\section*{Question: why is the uncertainty principle for several modes a matrix inequality?}

I am modelling two-mode squeezed light from a LiNbO$_3$ parametric amplifier, and I want to decide whether a given covariance matrix $\sigma$ can belong to a quantum state. For one mode I know $\Delta q\,\Delta p\ge\hbar/2$. For $n$ modes I have met three statements:
\begin{enumerate}
\item $\sigma+i\hbar\Omega/2\ge0$, where $\Omega$ is the symplectic form;
\item all symplectic eigenvalues of $\sigma$ obey $\nu_k\ge\hbar/2$;
\item $\det\sigma\ge(\hbar/2)^{2n}$.
\end{enumerate}
How do they follow from the commutation relations, and are they equivalent? Why should equality in the third single out pure Gaussian states, when neither purity nor a Gaussian shape was assumed? And would it be enough to check each mode separately and then check the determinant?

\section*{Answer}

The first two statements are equivalent, provided the second is read as including $\sigma>0$, and they hold if and only if $\sigma$ is the covariance matrix of some state. The third follows from them, but already for two modes it is weaker, even when combined with the single-mode checks. I derive these claims in turn and then apply them to a model of your amplifier.

\subsection*{1. Premises and conventions}

\textbf{The modes.} There are $n$ bosonic modes, with $n$ finite, and the Hilbert space is $L^2(\mathbb{R}^n)$. The quadrature $q_k$ is multiplication by $x_k$, and $p_k=-i\hbar\,\partial/\partial x_k$. Both are scaled to have the dimension of the square root of an action, so that the annihilation operator of mode $k$ is $a_k=(q_k+ip_k)/\sqrt{2\hbar}$. Collect them in the column $R=(q_1,p_1,\dots,q_n,p_n)^T$. The commutation relations then read
\begin{equation}\label{ccr}
[R_a,R_b]=i\hbar\,\Omega_{ab},\qquad
\Omega=\bigoplus_{k=1}^{n}J,\qquad
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
\end{equation}
With $I$ the identity matrix of the appropriate size, $\Omega^T=\Omega^{-1}=-\Omega$, $\Omega^2=-I$ and $\det\Omega=1$.

\textbf{The state.} The state is a density operator $\rho=\sum_m w_m|\psi_m\rangle\langle\psi_m|$ with orthonormal $\psi_m$ and weights $w_m>0$ that sum to one. Its second moments are finite: $\sum_m w_m\|R_a\psi_m\|^2<\infty$ for every $a$. Nothing else is assumed about it. Define the centred operators $X_a=R_a-\langle R_a\rangle$ and the covariance matrix
\begin{equation}\label{cov}
\sigma_{ab}=\tfrac12\langle X_aX_b+X_bX_a\rangle ,
\end{equation}
which is real and symmetric. The mean of a product is understood as
\begin{equation}\label{gram}
\langle X_aX_b\rangle=\sum_m w_m\langle X_a\psi_m|X_b\psi_m\rangle ,
\end{equation}
which is finite by the Cauchy--Schwarz inequality. Integration by parts shows that, with this reading, $\langle X_aX_b\rangle-\langle X_bX_a\rangle=i\hbar\Omega_{ab}$, in agreement with \eqref{ccr}.

\textbf{Positivity.} For a Hermitian matrix $M$, the notation $M\ge0$ means $z^\dagger Mz\ge0$ for all complex columns $z$, and $M>0$ means strict inequality for all $z\ne0$.

\textbf{Pure Gaussian states.} A pure Gaussian state is one with a wave function
\begin{equation}\label{gauss}
\psi(x)=C\exp\left[-\frac{(x-\bar q)^TZ\,(x-\bar q)}{2\hbar}+\frac{i\,\bar p^{\,T}x}{\hbar}\right],
\end{equation}
where $\bar q$ and $\bar p$ are real columns, $Z$ is a complex symmetric $n\times n$ matrix with $\mathrm{Re}\,Z>0$, and $C$ normalises the function.

\subsection*{2. The matrix inequality}

Split the product $X_aX_b$ into half its anticommutator and half its commutator. The first part has mean $\sigma_{ab}$ and the second has mean $i\hbar\Omega_{ab}/2$, so
\begin{equation}\label{G}
G_{ab}\equiv\langle X_aX_b\rangle=\sigma_{ab}+\frac{i\hbar}{2}\,\Omega_{ab}.
\end{equation}
The matrix $G$ is Hermitian, because $\sigma$ is real symmetric and $\Omega$ is real antisymmetric. Take any complex column $z$ and form the operator $L=\sum_b z_bX_b$. By \eqref{gram},
\begin{equation}\label{norm}
z^\dagger Gz=\sum_m w_m\sum_{a,b}z_a^*z_b\langle X_a\psi_m|X_b\psi_m\rangle=\sum_m w_m\|L\psi_m\|^2 .
\end{equation}
The right side is a sum of squared norms with positive weights. Since $z$ was arbitrary,
\begin{equation}\label{main}
\boxed{\;\sigma+\frac{i\hbar}{2}\,\Omega\ge0\;}
\end{equation}
which is your first statement.

This inequality contains a two-observable uncertainty relation for every pair of linear combinations of the quadratures. Let $u$ and $v$ be real columns, so that $u^TR$ and $v^TR$ are observables with variances $u^T\sigma u$ and $v^T\sigma v$ and commutator $i\hbar\,u^T\Omega v$. Restricting \eqref{main} to complex combinations of $u$ and $v$ gives a positive semidefinite $2\times2$ matrix. Its diagonal entries are the two variances, since $u^T\Omega u=v^T\Omega v=0$, and its off-diagonal entries are $u^T\sigma v\pm i\hbar\,u^T\Omega v/2$. Its determinant cannot be negative, so
\begin{equation}\label{pair}
(u^T\sigma u)(v^T\sigma v)\ge(u^T\sigma v)^2+\frac{\hbar^2}{4}(u^T\Omega v)^2 .
\end{equation}
Choosing $u$ and $v$ to pick out $q_k$ and $p_k$ gives the Robertson--Schr\"odinger relation of mode $k$,
\begin{equation}\label{single}
(\Delta q_k)^2(\Delta p_k)^2-\sigma_{q_kp_k}^2\ge\frac{\hbar^2}{4},
\end{equation}
and dropping the covariance term gives $\Delta q_k\,\Delta p_k\ge\hbar/2$.

We also need the fact that \eqref{main} makes $\sigma$ strictly positive. Taking $z=u$ real in \eqref{main} gives $u^T\sigma u\ge0$. For $u\ne0$ put $v=\Omega^Tu$ in \eqref{pair}. Then $u^T\Omega v=u^Tu>0$, so the right side is positive and $u^T\sigma u$ cannot vanish. Hence $\sigma>0$ for every real symmetric matrix that obeys \eqref{main}.

\subsection*{3. Symplectic changes of variables}

For a real $2n\times2n$ matrix $S$, the operators $X'=SX$ have commutators $i\hbar\,(S\Omega S^T)_{ab}$. They obey the same relations as the original quadratures if and only if
\begin{equation}\label{symp}
S\Omega S^T=\Omega ,
\end{equation}
and such an $S$ is called symplectic. Taking determinants gives $(\det S)^2=1$, so $S$ is invertible. Inverting both sides of \eqref{symp} gives $S^{-T}\Omega S^{-1}=\Omega$, where $S^{-T}$ is the transpose of the inverse, and therefore $\Omega S=S^{-T}\Omega$.

By \eqref{cov}, the covariance matrix of the new operators is $\sigma'=S\sigma S^T$. The properties of $S$ just listed give
\begin{align}
\sigma'+\frac{i\hbar}{2}\Omega&=S\left(\sigma+\frac{i\hbar}{2}\Omega\right)S^T,\label{congr}\\
\det\sigma'&=\det\sigma,\label{detinv}\\
\Omega\sigma'&=S^{-T}(\Omega\sigma)\,S^T.\label{similar}
\end{align}
As $z$ runs over all complex columns, so does $S^Tz$. Equation \eqref{congr} therefore shows that $\sigma'$ obeys \eqref{main} if and only if $\sigma$ does. Equation \eqref{similar} is a similarity transformation, so $\Omega\sigma'$ and $\Omega\sigma$ have the same eigenvalues. We may thus test \eqref{main} in whichever symplectic variables make $\sigma$ simplest.

\subsection*{4. Williamson's normal form}

\textbf{Claim.} For every real symmetric $\sigma>0$ there is a symplectic $S$ such that
\begin{equation}\label{will}
S\sigma S^T=D=\mathrm{diag}(\nu_1,\nu_1,\dots,\nu_n,\nu_n),\qquad \nu_k>0 .
\end{equation}
The numbers $\nu_k$ are the symplectic eigenvalues of $\sigma$.

\textbf{Proof.} Let $\sigma^{1/2}$ be the real symmetric positive square root of $\sigma$, and define
\begin{equation}
K=\sigma^{1/2}\,\Omega\,\sigma^{1/2}.
\end{equation}
This matrix is real, antisymmetric and invertible, so $iK$ is Hermitian and has real nonzero eigenvalues. If $iKz=\nu z$, complex conjugation gives $iKz^*=-\nu z^*$. The spectrum therefore consists of $n$ pairs $\pm\nu_k$ with $\nu_k>0$, counted with multiplicity.

By the spectral theorem we can choose orthonormal eigenvectors $z_1,\dots,z_n$ for the positive eigenvalues. Write
\begin{equation}
z_k=\frac{e_k-if_k}{\sqrt2}
\end{equation}
with real columns $e_k$ and $f_k$. Besides $z_j^\dagger z_k=\delta_{jk}$ we have $z_j^Tz_k=0$, because $z_j^*$ belongs to a negative eigenvalue and is orthogonal to $z_k$. The real and imaginary parts of these two relations say that the $2n$ columns $e_k,f_k$ are orthonormal. The real and imaginary parts of $iKz_k=\nu_kz_k$ say that
\begin{equation}
Kf_k=\nu_ke_k,\qquad Ke_k=-\nu_kf_k .
\end{equation}
Let $O$ be the orthogonal matrix with rows $e_1^T,f_1^T,\dots,e_n^T,f_n^T$. Since $e_k^TKf_k=\nu_k=-f_k^TKe_k$ and all other matrix elements vanish,
\begin{equation}\label{OKO}
OKO^T=\bigoplus_{k=1}^n\nu_kJ=D^{1/2}\,\Omega\,D^{1/2}.
\end{equation}
Now set
\begin{equation}\label{Sdef}
S=D^{1/2}\,O\,\sigma^{-1/2}.
\end{equation}
Then $S\sigma S^T=D^{1/2}OO^TD^{1/2}=D$, as required. To see that $S$ is symplectic, use $\Omega^{-1}=-\Omega$ to write $\sigma^{-1/2}\Omega\,\sigma^{-1/2}=-K^{-1}$. The inverse of \eqref{OKO} is $OK^{-1}O^T=-D^{-1/2}\Omega D^{-1/2}$, and so
\begin{equation}
S\Omega S^T=-D^{1/2}\,OK^{-1}O^T\,D^{1/2}=\Omega .
\end{equation}
This proves the claim.

The matrix $i\Omega\sigma=\sigma^{-1/2}(iK)\,\sigma^{1/2}$ is similar to $iK$. You can therefore find the $\nu_k$ without constructing $S$: they are the positive eigenvalues of $i\Omega\sigma$. By \eqref{similar} they are unchanged by symplectic transformations, and up to their order they do not depend on which $S$ is used in \eqref{will}.

\subsection*{5. The bounds on the symplectic eigenvalues and the determinant}

Let $\sigma>0$, and insert the matrix $S$ of \eqref{will} into \eqref{congr}. Both $D$ and $\Omega$ are block diagonal, so the problem splits into $n$ separate blocks:
\begin{equation}\label{blocks}
S\left(\sigma+\frac{i\hbar}{2}\Omega\right)S^T=\bigoplus_{k=1}^n\begin{pmatrix}\nu_k&i\hbar/2\\-i\hbar/2&\nu_k\end{pmatrix}.
\end{equation}
Block $k$ has the eigenvector $(1,i)^T$ with eigenvalue $\nu_k-\hbar/2$ and the eigenvector $(1,-i)^T$ with eigenvalue $\nu_k+\hbar/2$. The whole matrix is positive semidefinite if and only if none of these eigenvalues is negative. Section 2 showed that \eqref{main} itself implies $\sigma>0$, so for any real symmetric $\sigma$,
\begin{equation}\label{equiv}
\boxed{\;\sigma+\frac{i\hbar}{2}\Omega\ge0\iff\sigma>0\ \text{and}\ \nu_k\ge\frac{\hbar}{2}\ \text{for all }k.\;}
\end{equation}
This is the equivalence of your first two statements. The third follows from \eqref{detinv} and \eqref{will}:
\begin{equation}\label{detbound}
\boxed{\;\det\sigma=\prod_{k=1}^n\nu_k^2\ge\left(\frac{\hbar}{2}\right)^{2n}.\;}
\end{equation}

To interpret the excess of $\nu_k$ over $\hbar/2$, write $X'=SX=(Q_1,P_1,\dots,Q_n,P_n)^T$ and define
\begin{equation}\label{bdef}
b_k=\frac{Q_k+iP_k}{\sqrt{2\hbar}},\qquad [b_j,b_k]=0,\qquad [b_j,b_k^\dagger]=\delta_{jk}.
\end{equation}
The commutators follow from \eqref{symp}. Apply \eqref{norm} to the primed operators, with $z$ equal to $(1,i)^T/\sqrt{2\hbar}$ in block $k$ and zero elsewhere. Then $L=b_k$, and \eqref{blocks} gives
\begin{equation}\label{occ}
\langle b_k^\dagger b_k\rangle=\sum_m w_m\|b_k\psi_m\|^2=\frac{\nu_k}{\hbar}-\frac12 .
\end{equation}
The multimode uncertainty principle thus says that each of the modes $b_k$ has a non-negative mean occupation number.

\subsection*{6. The case of equality}

\textbf{Equality implies a pure Gaussian state.} Suppose that $\det\sigma=(\hbar/2)^{2n}$. Each factor $\nu_k^2$ in \eqref{detbound} is at least $(\hbar/2)^2$, so every $\nu_k$ equals $\hbar/2$. The sum in \eqref{occ} then vanishes. Its terms are non-negative and its weights are positive, so
\begin{equation}\label{kill}
b_k\psi_m=0\qquad\text{for all }k\text{ and }m .
\end{equation}
A condition on second moments has become a system of first-order differential equations for each wave function in the mixture.

To solve it, let $q$ and $p$ be the columns of the $q_k$ and the $p_k$, with means $\bar q$ and $\bar p$. The $b_k$ are linear in the centred quadratures, so the column $b$ has the form
\begin{equation}
b=\frac{A(q-\bar q)+B(p-\bar p)}{\sqrt{2\hbar}}
\end{equation}
with complex $n\times n$ matrices $A$ and $B$. Inserting this into the two commutators in \eqref{bdef} and using $[q_j,p_k]=i\hbar\delta_{jk}$ gives
\begin{equation}\label{AB}
AB^T=BA^T,\qquad i\,(AB^\dagger-BA^\dagger)=2I .
\end{equation}
The matrix $B$ is invertible. Indeed, if $B^\dagger z=0$, then multiplying the second relation by $z^\dagger$ on the left and $z$ on the right gives $0=2z^\dagger z$, so $z=0$. We can therefore define $Z=iB^{-1}A$.

Multiplying the first relation in \eqref{AB} by $B^{-1}$ on the left and $B^{-T}$ on the right shows that $Z$ is symmetric. Its real part is then $(Z+Z^\dagger)/2$, and the second relation gives
\begin{equation}
\mathrm{Re}\,Z=\frac i2\,B^{-1}(AB^\dagger-BA^\dagger)(B^\dagger)^{-1}=(B^\dagger B)^{-1}>0 .
\end{equation}
Multiply the column of equations \eqref{kill} by $i\sqrt{2\hbar}\,B^{-1}$ and put $p=-i\hbar\nabla$. The result is
\begin{equation}\label{pde}
\hbar\,\nabla\psi_m=\left[-Z(x-\bar q)+i\bar p\,\right]\psi_m .
\end{equation}
Because $Z$ is symmetric, the function $\psi$ of \eqref{gauss} solves this system, and because $\mathrm{Re}\,Z>0$, it is normalisable. It vanishes nowhere, so we may divide by it, and \eqref{pde} gives $\nabla(\psi_m/\psi)=0$. Every $\psi_m$ is therefore a constant multiple of the same function. Since the $\psi_m$ are orthonormal, the mixture has a single term, and $\rho=|\psi\rangle\langle\psi|$ is a pure Gaussian state.

\textbf{A pure Gaussian state gives equality.} Start from any function \eqref{gauss}, and write $Z=U+iV$ with $U$ and $V$ real symmetric and $U>0$. With $y=x-\bar q$, the density $|\psi|^2$ is proportional to $\exp(-y^TUy/\hbar)$, a normal distribution with mean zero and covariance $(\hbar/2)U^{-1}$. Differentiation gives $(p-\bar p)\psi=(iU-V)\,y\,\psi$, so the means of $q$ and $p$ are $\bar q$ and $\bar p$, and every second moment reduces to a second moment of $y$. Taking real parts in \eqref{gram}, we find the blocks
\begin{equation}\label{gcov}
\sigma_{qq}=\frac\hbar2U^{-1},\qquad
\sigma_{qp}=-\frac\hbar2U^{-1}V,\qquad
\sigma_{pp}=\frac\hbar2\left(U+VU^{-1}V\right).
\end{equation}
Listing all the $q_k$ before all the $p_k$ permutes rows and columns alike and leaves the determinant unchanged. The Schur complement formula for a block determinant then gives
\begin{equation}
\det\sigma=\det\sigma_{qq}\,\det\!\left(\sigma_{pp}-\sigma_{qp}^T\sigma_{qq}^{-1}\sigma_{qp}\right)
=\det\!\left(\frac\hbar2U^{-1}\right)\det\!\left(\frac\hbar2U\right)=\left(\frac\hbar2\right)^{2n}.
\end{equation}
Equality in \eqref{detbound} therefore holds if and only if the state is pure and Gaussian. For every mixed state, and for every pure state that is not Gaussian, the inequality is strict.

\subsection*{7. The condition is also sufficient}

Let $\sigma$ be any real symmetric matrix that obeys \eqref{main}. We construct a state that has it as its covariance matrix. Take $S$ from \eqref{will}, choose any means $\bar q,\bar p$, and form the operators $b_k$ of \eqref{bdef}. The solution of \eqref{kill} in Section 6 used just the commutators of the $b_k$, so there is a pure Gaussian state with these means that all the $b_k$ annihilate.

In this state $\langle b_jb_k\rangle=\langle b_j^\dagger b_k\rangle=0$ and $\langle b_jb_k^\dagger\rangle=\delta_{jk}$. The covariance matrix of the $Q_k,P_k$ is thus $(\hbar/2)I$, and that of the original quadratures is $\sigma_0=(\hbar/2)S^{-1}S^{-T}$, whatever means were chosen. By \eqref{equiv} the remainder is positive semidefinite:
\begin{equation}
\Gamma=\sigma-\sigma_0=S^{-1}\left(D-\frac\hbar2I\right)S^{-T}\ge0 .
\end{equation}
It is therefore the covariance matrix of a classical normal distribution on $\mathbb{R}^{2n}$, which may be degenerate. Mix the pure states just found, drawing their means from this distribution. The covariance of a mixture is the average of the covariances plus the covariance of the means, here $\sigma_0+\Gamma=\sigma$. Hence \eqref{main} is necessary and sufficient for $\sigma$ to belong to a state with finite second moments.

\subsection*{8. Two modes: why the determinant is not enough}

Let $\Lambda=\mathrm{diag}(1,-1)$, and consider the matrices
\begin{equation}\label{std}
\sigma=\frac\hbar2\begin{pmatrix}\alpha I&\gamma\Lambda\\\gamma\Lambda&\beta I\end{pmatrix},
\qquad\alpha\ge\beta>0,\qquad\gamma^2<\alpha\beta ,
\end{equation}
where the conditions on the real numbers $\alpha,\beta,\gamma$ make $\sigma>0$. To find their normal form, introduce
\begin{equation}\label{T}
T(s)=\begin{pmatrix}I\cosh s&\Lambda\sinh s\\\Lambda\sinh s&I\cosh s\end{pmatrix}.
\end{equation}
This matrix is symplectic because $\Lambda J=-J\Lambda$ and $\Lambda^2=I$, and its inverse is $T(-s)$. Multiplying out $T(s)DT(s)^T$ gives a matrix of the form \eqref{std} with
\begin{equation}
\alpha-\beta=\frac{2(\nu_1-\nu_2)}{\hbar},\quad
\alpha+\beta=\frac{2(\nu_1+\nu_2)}{\hbar}\cosh2s,\quad
\gamma=\frac{\nu_1+\nu_2}{\hbar}\sinh2s .
\end{equation}
These equations can be solved because $2|\gamma|<2\sqrt{\alpha\beta}\le\alpha+\beta$. The solution is $S=T(-s)$ with $\tanh2s=2\gamma/(\alpha+\beta)$, and
\begin{equation}\label{nu12}
\nu_{1,2}=\frac\hbar4\left[\sqrt{(\alpha+\beta)^2-4\gamma^2}\pm(\alpha-\beta)\right],\qquad
\det\sigma=\left(\frac\hbar2\right)^4(\alpha\beta-\gamma^2)^2 .
\end{equation}

The smaller symplectic eigenvalue is $\nu_2$, and $\nu_2\ge\hbar/2$ requires the square root to be at least $2+\alpha-\beta$. Both quantities are positive, so we may square them, and the full uncertainty principle becomes
\begin{equation}\label{full}
\gamma^2\le(\alpha+1)(\beta-1).
\end{equation}
The single-mode relations \eqref{single} require $\alpha\ge1$ and $\beta\ge1$, and the determinant bound requires
\begin{equation}\label{weak}
\gamma^2\le\alpha\beta-1 .
\end{equation}
The right side of \eqref{weak} exceeds that of \eqref{full} by $\alpha-\beta$. Whenever $\alpha>\beta\ge1$, there is therefore an interval of $\gamma^2$ in which $\sigma$ passes both single-mode checks and the determinant check and yet belongs to no state. In that interval a large $\nu_1$ makes up, in the product $\nu_1\nu_2$, for a $\nu_2$ below $\hbar/2$.

\subsection*{9. Numerical illustration: the parametric amplifier}

Represent the LiNbO$_3$ amplifier by a model with one signal mode, one idler mode and a classical undepleted pump. The numbers below belong to this model and use no property of the crystal. In the interaction picture, take the Hamiltonian to be
\begin{equation}
H=i\hbar\kappa\,(a_1^\dagger a_2^\dagger-a_1a_2)=\kappa\,(q_1p_2+p_1q_2),
\end{equation}
with a constant coupling $\kappa>0$ that acts for a time $t$. The Heisenberg equations are $\dot q_1=\kappa q_2$, $\dot q_2=\kappa q_1$, $\dot p_1=-\kappa p_2$ and $\dot p_2=-\kappa p_1$. Their solution is $R(t)=T(r)R(0)$, with squeeze parameter $r=\kappa t$.

The input is the vacuum, which is \eqref{gauss} with $Z=I$ and zero means, and which has $\sigma=(\hbar/2)I$ by \eqref{gcov}. The output has $\sigma=(\hbar/2)T(r)T(r)^T$. This is \eqref{std} with $\alpha=\beta=\cosh2r$ and $\gamma=\sinh2r$, so \eqref{nu12} gives $\nu_1=\nu_2=\hbar/2$. By Section 6 the output is a pure Gaussian state for every $r$.

Model the losses after the amplifier by $a_k\to\sqrt{\eta_k}\,a_k+\sqrt{1-\eta_k}\,c_k$, with transmissions $0<\eta_2\le\eta_1\le1$. The $c_k$ are two further modes, in their vacuum and uncorrelated with the light. Each variance is multiplied by $\eta_k$ and gains $(1-\eta_k)\hbar/2$, and the correlations between the beams are multiplied by $\sqrt{\eta_1\eta_2}$. With $N=\sinh^2r$,
\begin{equation}\label{loss}
\alpha=1+2\eta_1N,\qquad\beta=1+2\eta_2N,\qquad\gamma=\sqrt{\eta_1\eta_2}\,\sinh2r .
\end{equation}
Using $\sinh^22r=4N(N+1)$, we obtain
\begin{equation}
\alpha\beta-\gamma^2=1+2N\left[\eta_1(1-\eta_2)+\eta_2(1-\eta_1)\right].
\end{equation}
For $r>0$, a loss in either beam thus makes the determinant bound strict.

Take the assumed values $r=1.0$, $\eta_1=0.9$ and $\eta_2=0.7$. The table lists the results of \eqref{nu12} before and after the losses. Its last column is a trial matrix that keeps the variances of the lossy beams but has a made-up correlation $\gamma=3.0$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & before losses & after losses & trial matrix\\
\hline
$\alpha$ & 3.762 & 3.486 & 3.486\\
$\beta$ & 3.762 & 2.934 & 2.934\\
$\gamma$ & 3.627 & 2.879 & 3.000\\
$\nu_1/(\hbar/2)$ & 1.000 & 1.696 & 1.418\\
$\nu_2/(\hbar/2)$ & 1.000 & 1.143 & 0.865\\
$\det\sigma/(\hbar/2)^4$ & 1.00 & 3.76 & 1.50\\
\hline
\end{tabular}
\end{center}

After the losses both symplectic eigenvalues lie above $\hbar/2$. The normal form is reached with $s=0.728$, and by \eqref{occ} the modes $b_1$ and $b_2$ have mean occupations 0.348 and 0.072.

The lossy light is still squeezed. The observables $(q_1-q_2)/\sqrt2$ and $(p_1+p_2)/\sqrt2$ each have a variance of $(\alpha+\beta)/2-\gamma=0.331$ times the vacuum value $\hbar/2$. They commute, so \eqref{pair} allows both to lie below that value. The observable conjugate to the first is $(p_1-p_2)/\sqrt2$, with a variance of $(\alpha+\beta)/2+\gamma=6.09$ times $\hbar/2$. The product of the variances of this conjugate pair is $2.02\,(\hbar/2)^2$, in accord with \eqref{pair}.

At these values of $\alpha$ and $\beta$, the determinant bound \eqref{weak} admits $|\gamma|$ up to 3.037, whereas the full condition \eqref{full} stops at 2.945. The trial value lies between the two. The trial matrix is positive definite and passes both single-mode checks and the determinant check, but it has $\nu_2=0.865\,(\hbar/2)<\hbar/2$, so no quantum state has it as its covariance matrix.

The gap between the full condition \eqref{full} and the determinant bound \eqref{weak} is shown in the figure, which plots the symplectic eigenvalues \eqref{nu12} and their geometric mean $(\det\sigma)^{1/4}$ against $\gamma$, with $\alpha=3.486$ and $\beta=2.934$ held fixed. The smaller eigenvalue $\nu_2$ falls through $\hbar/2$ at $\gamma=2.945$, but the larger $\nu_1$ keeps the geometric mean above $\hbar/2$ until $\gamma=3.037$. Every matrix between the two vertical lines, including the trial matrix at $\gamma=3.0$, passes the determinant check and yet belongs to no state.

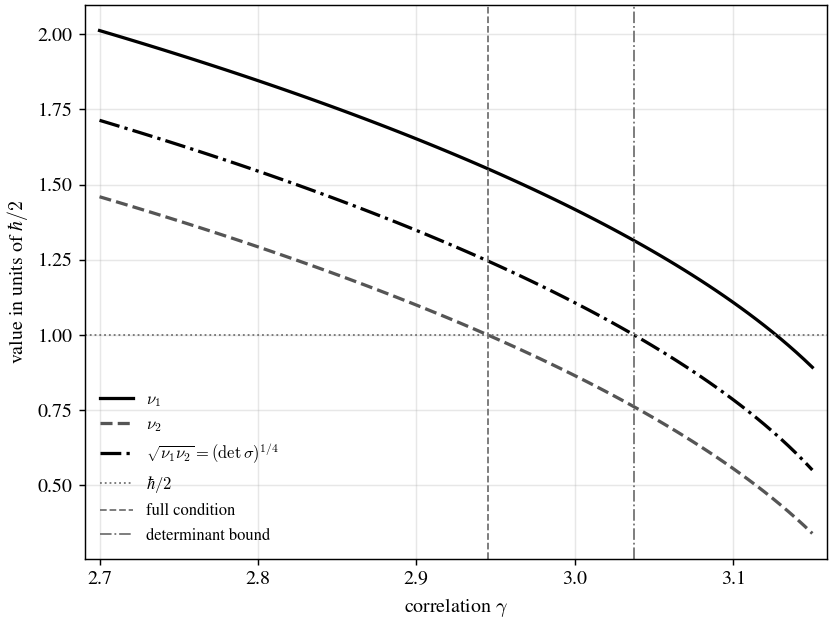

